# Local power law of a 4s–4p emission energy with relativistic splitting

## Statement

Let a transition within the shell $n=4$ have the emission energy

$$E(x)=a\,x+b\,x^4,\qquad a>0,\quad b>0,$$

where $x>0$ is a dimensionless screened nuclear charge and $a$ and $b$ are constant along an isoelectronic sequence. Define the local exponent and the ratio of the two energy terms by

$$p(x)=\frac{d\ln E}{d\ln x},\qquad r(x)=\frac{b\,x^4}{a\,x}=\frac{b\,x^3}{a}.$$

Then the following holds.

1. **Exponent.** $\displaystyle p=\frac{1+4r}{1+r}$.
2. **Range.** $p$ increases strictly with $x$ and satisfies $1<p<4$. The values 1 and 4 are the limits for $x\to0$ and $x\to\infty$. A sequence with charges from $x_{\min}$ to $x_{\max}$ covers the part from $p(x_{\min})$ to $p(x_{\max})$ and reaches neither limit.
3. **Rate of change.** $\displaystyle \frac{dp}{d\ln x}=(p-1)(4-p)\le\frac94$.
4. **Finite steps.** For a reference charge $x_0$ and $u=\ln(x/x_0)\neq0$,

$$E(x)=E(x_0)\left(\frac{x}{x_0}\right)^{p(x_0)}e^{R},\qquad 0<R\le\frac98\,u^2 .$$

For the line $4s_{1/2}$–$4p_{3/2}$ of a copper-like ion, the screened-charge model stated below gives

$$a=\frac{d\,E_h}{4^2},\qquad b=\frac{\alpha^2E_h}{4^4},\qquad r=\frac{\alpha^2x^3}{4^2\,d}.$$

Here $d$ is the difference of two screening constants, $\alpha$ is the fine-structure constant, and $E_h=\alpha^2m_ec^2$ is the Hartree energy.

## Conventions and premises

The emission energy is the energy of the upper level minus that of the lower level, so it is positive. The recoil of the ion is left out, and the photon energy equals $E$. The nuclear charge number is $Z$. Derivatives treat $x$ and $Z$ as continuous variables, and the members of the sequence are points on the resulting curve.

A copper-like ion is described as one valence electron outside a closed core. The lower level is $4s_{1/2}$ and the upper level is $4p_{3/2}$. The model has three premises.

**P1. Nonrelativistic levels.** With $l=s$ or $p$, the level energies without relativistic corrections are

$$W_l=C-\frac{E_h}{2n^2}(Z-\sigma_l)^2,\qquad n=4.$$

The screening constants $\sigma_s$ and $\sigma_p$ are assumed parameters, independent of $Z$, with $\sigma_p>\sigma_s$. The term $C$ may depend on $Z$ but is the same for both levels. It represents the potential that the outer part of the core charge adds to both orbitals alike.

**P2. One charge.** Write

$$s=\frac{\sigma_s+\sigma_p}{2},\qquad d=\sigma_p-\sigma_s>0,\qquad x=Z-s>0 .$$

The relativistic correction of both levels is evaluated in the Coulomb field of the same charge number $x$.

**P3. Leading order.** The relativistic correction of a level is the first term beyond the nonrelativistic energy in the expansion of the Dirac energy in powers of $(\alpha x)^2$. The nucleus is a fixed point charge.

The results on $p$ in the statement need the form $E=ax+bx^4$ with positive constants and nothing more. The premises P1 to P3 supply this form and the values of $a$ and $b$.

## Proof of the energy law

### The linear term

By P1 the common term $C$ cancels in the difference of the two levels:

$$W_p-W_s=\frac{E_h}{2n^2}\left[(Z-\sigma_s)^2-(Z-\sigma_p)^2\right].$$

The bracket is a difference of squares. Its factors are

$$(Z-\sigma_s)-(Z-\sigma_p)=\sigma_p-\sigma_s=d$$

and

$$(Z-\sigma_s)+(Z-\sigma_p)=2Z-2s=2x .$$

Hence

$$W_p-W_s=\frac{E_h}{2n^2}\,2\,d\,x=\frac{d\,E_h}{n^2}\,x .$$

The quadratic terms in $Z$ have cancelled because both levels have the same $n$. What remains is linear in $x$, with $a=dE_h/n^2$. The choice of $s$ as the mean of the two screening constants removes any additive constant from this term.

### The fourth-power term

For an electron in the field of a fixed point charge $xe$, the Dirac energy including the rest energy is

$$\mathcal E_{nk}=m_ec^2\left[1+\frac{t}{(n-\delta)^2}\right]^{-1/2},\qquad t=(\alpha x)^2,$$

with

$$k=j+\tfrac12,\qquad \delta=k-\sqrt{k^2-t},\qquad t<k^2 .$$

The expansion to second order in $t$ needs $\delta$ to first order, because $\delta$ enters in a term that already carries one factor $t$. From $\sqrt{k^2-t}=k-t/(2k)+O(t^2)$ follows

$$\delta=\frac{t}{2k}+O(t^2).$$

Put $v=t/(n-\delta)^2$. With $(1-\delta/n)^{-2}=1+2\delta/n+O(\delta^2)$ this becomes

$$v=\frac{t}{n^2}\left(1+\frac{2\delta}{n}\right)+O(t^3)=\frac{t}{n^2}+\frac{t^2}{k\,n^3}+O(t^3).$$

The binomial series gives $(1+v)^{-1/2}=1-\frac12v+\frac38v^2+O(v^3)$. Inserting $v$ and collecting powers of $t$ yields

$$\frac{\mathcal E_{nk}}{m_ec^2}=1-\frac{t}{2n^2}-t^2\left(\frac{1}{2k\,n^3}-\frac{3}{8n^4}\right)+O(t^3).$$

The first term is the rest energy. The second is the nonrelativistic energy, since $m_ec^2t=E_hx^2$. The third is the correction named in P3. Because $m_ec^2t^2=\alpha^2E_hx^4$, it reads

$$\Delta_k=-\alpha^2E_h\,x^4\left(\frac{1}{2k\,n^3}-\frac{3}{8n^4}\right).$$

The lower level $4s_{1/2}$ has $j=1/2$ and $k=1$. The upper level $4p_{3/2}$ has $j=3/2$ and $k=2$. The part with $3/(8n^4)$ does not depend on $k$ and cancels in the difference:

$$\Delta_2-\Delta_1=\frac{\alpha^2E_h\,x^4}{2n^3}\left(1-\frac12\right)=\frac{\alpha^2E_h}{4n^3}\,x^4 .$$

Both corrections lower their levels, and the level with $k=1$ is lowered more. The emission energy therefore grows, and $b=\alpha^2E_h/(4n^3)$ is positive.

### Sum and ratio

Adding the two differences gives

$$E=(W_p-W_s)+(\Delta_2-\Delta_1)=a\,x+b\,x^4 .$$

With $n=4$ the coefficients are $a=dE_h/4^2$ and $b=\alpha^2E_h/4^4$. Their ratio is $b/a=\alpha^2/(4^2d)$, so that

$$r=\frac{b\,x^3}{a}=\frac{\alpha^2x^3}{4^2\,d}.$$

The Hartree energy has dropped out. In this model the exponent depends on the screened charge and on the screening difference.

## Proof of the exponent and its range

### The exponent

Since $E>0$ for $x>0$, the logarithm is defined and

$$p=\frac{x}{E}\frac{dE}{dx}=\frac{x\,(a+4b\,x^3)}{a\,x+b\,x^4}.$$

Dividing numerator and denominator by $ax>0$ gives

$$p=\frac{1+4r}{1+r}.$$

An equivalent form is a weighted mean of the two powers:

$$p=1\cdot\frac{1}{1+r}+4\cdot\frac{r}{1+r}.$$

The weights are the fractions of $E$ that come from the linear and from the fourth-power term, and they add up to 1.

### Bounds and limits

Subtracting the exponent from its bounds gives

$$p-1=\frac{3r}{1+r},\qquad 4-p=\frac{3}{1+r}.$$

Both are positive for $0<r<\infty$, hence $1<p<4$. For $x\to0$ the ratio $r=bx^3/a$ tends to 0 and $p\to1$. For $x\to\infty$ it grows without bound and $p\to4$. A finite positive charge belongs to a finite positive $r$, so neither limit is attained by a member of the sequence.

Dividing the two differences inverts the relation:

$$r=\frac{p-1}{4-p}.$$

A known local exponent thus fixes the ratio of the two energy terms.

### Monotonic rise

From $r\propto x^3$ follows $dr/d\ln x=3r$. The derivative of the exponent with respect to $r$ is

$$\frac{dp}{dr}=\frac{4(1+r)-(1+4r)}{(1+r)^2}=\frac{3}{(1+r)^2}.$$

The chain rule gives

$$\frac{dp}{d\ln x}=\frac{9r}{(1+r)^2}=\frac{3r}{1+r}\cdot\frac{3}{1+r}=(p-1)(4-p).$$

This is positive, so $p$ rises strictly with $x$. Completing the square,

$$(p-1)(4-p)=\frac94-\left(p-\frac52\right)^2\le\frac94 .$$

The rise is steepest at $p=5/2$. There $r=1$, the two energy terms are equal, and the charge is

$$x_c=\left(\frac ab\right)^{1/3}.$$

Below $x_c$ the linear term is the larger one. Above $x_c$ the fourth-power term is the larger one.

## Proof of the finite-step formula

Put $u=\ln(x/x_0)$ and $L(u)=\ln E(x_0e^u)$. The definition of $p$ and the previous result give

$$L'(u)=p,\qquad L''(u)=(p-1)(4-p),\qquad 0<L''(u)\le\frac94,$$

with $p$ taken at $x=x_0e^u$. Taylor's theorem with integral remainder, valid because $L$ is twice continuously differentiable, states

$$L(u)=L(0)+p(x_0)\,u+R,\qquad R=\int_0^u(u-w)\,L''(w)\,dw .$$

For $u>0$ the factor $u-w$ is positive inside the interval of integration. For $u<0$ it is negative, and the direction of integration supplies a second minus sign. In both cases $R>0$. Replacing $L''$ by its upper bound gives

$$R\le\frac94\int_0^u(u-w)\,dw=\frac98\,u^2 .$$

Exponentiating the expression for $L(u)$ gives item 4 of the statement. Since $R>0$, the power law with the exponent fixed at $x_0$ underestimates $E$ on both sides of $x_0$.

The exponent formed from two members of the sequence follows from the same function. With $u_1=\ln(x_1/x_0)$,

$$\frac{\ln[E(x_1)/E(x_0)]}{\ln(x_1/x_0)}=\frac{1}{u_1}\int_0^{u_1}p\,dw .$$

It is the mean of $p$ over $\ln x$. Because $p$ is strictly increasing, this mean lies strictly between $p(x_0)$ and $p(x_1)$.

## Consequences

**Wavelength.** The vacuum wavelength is $\lambda=hc/E$. Hence $\ln\lambda=\ln(hc)-\ln E$ and

$$\frac{d\ln\lambda}{d\ln x}=-p .$$

**Exponent in the nuclear charge.** The exponent $p$ refers to $x$, and a different variable changes it. With $x=Z-s$ and constant $s$, $dx/dZ=1$, and

$$p_Z=\frac{d\ln E}{d\ln Z}=\frac{Z}{E}\frac{dE}{dx}=\frac{Z}{x}\,p .$$

For $s>0$ the factor $Z/x$ exceeds 1, so $p_Z>p>1$. The upper bound 4 does not carry over to $p_Z$, because $Z/x=1+s/x$ grows without bound for $x\to0$ while $p\to1$.

**The partner line.** The level $4p_{1/2}$ has $k=1$, as has $4s_{1/2}$. Their corrections $\Delta_1$ are equal in the model, and the line $4s_{1/2}$–$4p_{1/2}$ has the energy $E_{1/2}=ax$ with exponent 1. Writing $E_{3/2}$ for the energy $E$ of the line treated here, $E_{1/2}/E_{3/2}=1/(1+r)$. With $4-p=3/(1+r)$ this gives

$$p=4-3\,\frac{E_{1/2}}{E_{3/2}} .$$

Within the premises, the two line energies of one ion determine the local exponent along the whole sequence's curve at that ion.

## Numerical illustration: $4s_{1/2}$–$4p_{3/2}$ in Sn$^{21+}$

Tin has $Z$ = 50. A copper-like ion has 29 electrons, which leaves the ion charge 21. The mean screening constant is assumed to be $s$ = 13, and the screening difference is assumed to be $d$ = 0.7. All energies and exponents below are results of this model and not measured properties of the ion.

The screened charge is $x=Z-s$ = 37. The coefficients are

- $a=dE_h/4^2$ = 1.190 eV,
- $b=\alpha^2E_h/4^4$ = 5.660 × 10⁻⁶ eV.

They give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Linear term | $ax$ | 44.05 eV |
| Fourth-power term | $bx^4$ | 10.61 eV |
| Emission energy | $E=ax+bx^4$ | 54.66 eV |
| Wavelength | $\lambda=hc/E$ | 22.68 nm |
| Ratio of terms | $r=bx^3/a$ | 0.2408 |
| Local exponent in $x$ | $p=(1+4r)/(1+r)$ | 1.582 |
| Local exponent in $Z$ | $p_Z=(Z/x)\,p$ | 2.138 |
| Charge with equal terms | $x_c=(a/b)^{1/3}$ | 59.47 |

The screened charge lies below $x_c$, so the linear term is the larger one and $p$ is below $5/2$.

The screened charge $x$ is varied on a logarithmic axis in the figure, which shows the local exponent $p$ at the fixed screening difference $d$ = 0.7. The exponent rises from close to 1 and is steepest at $x_c$, where it equals $5/2$. Sn$^{21+}$ lies on the lower part of the rise.

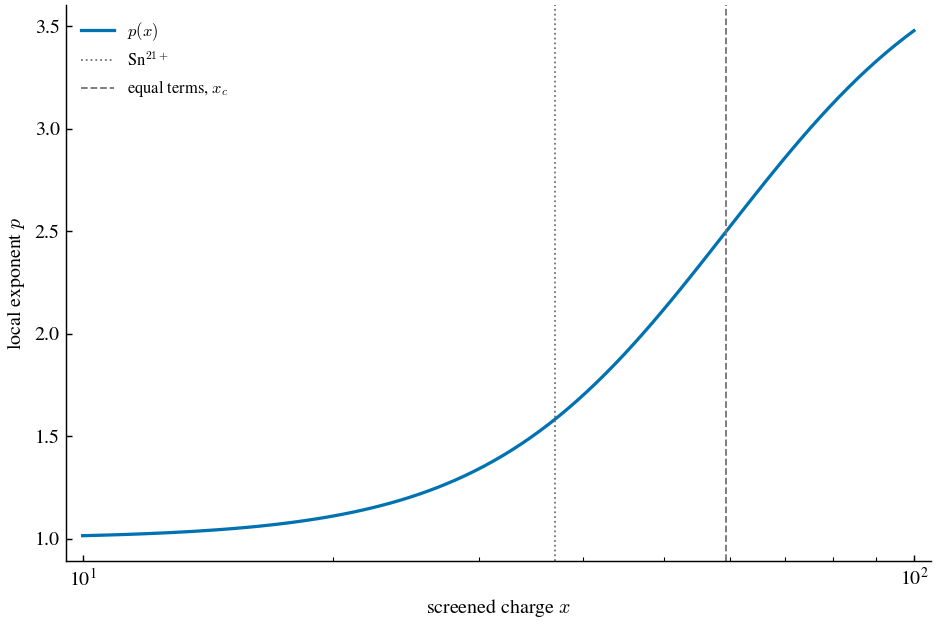

The next member of the sequence is Sb$^{22+}$ with $Z$ = 51 and, at the same screening constants, $x$ = 38. The power law started at tin predicts

$$E(x_0)\left(\frac{x_1}{x_0}\right)^{p(x_0)}$$

= 57.012 eV, while the energy law $ax+bx^4$ gives 57.041 eV. The logarithm of their ratio is $R$ = 5.09 × 10⁻⁴. It is positive and lies below the bound $\frac98u^2$ = 8.00 × 10⁻⁴, as the finite-step formula requires.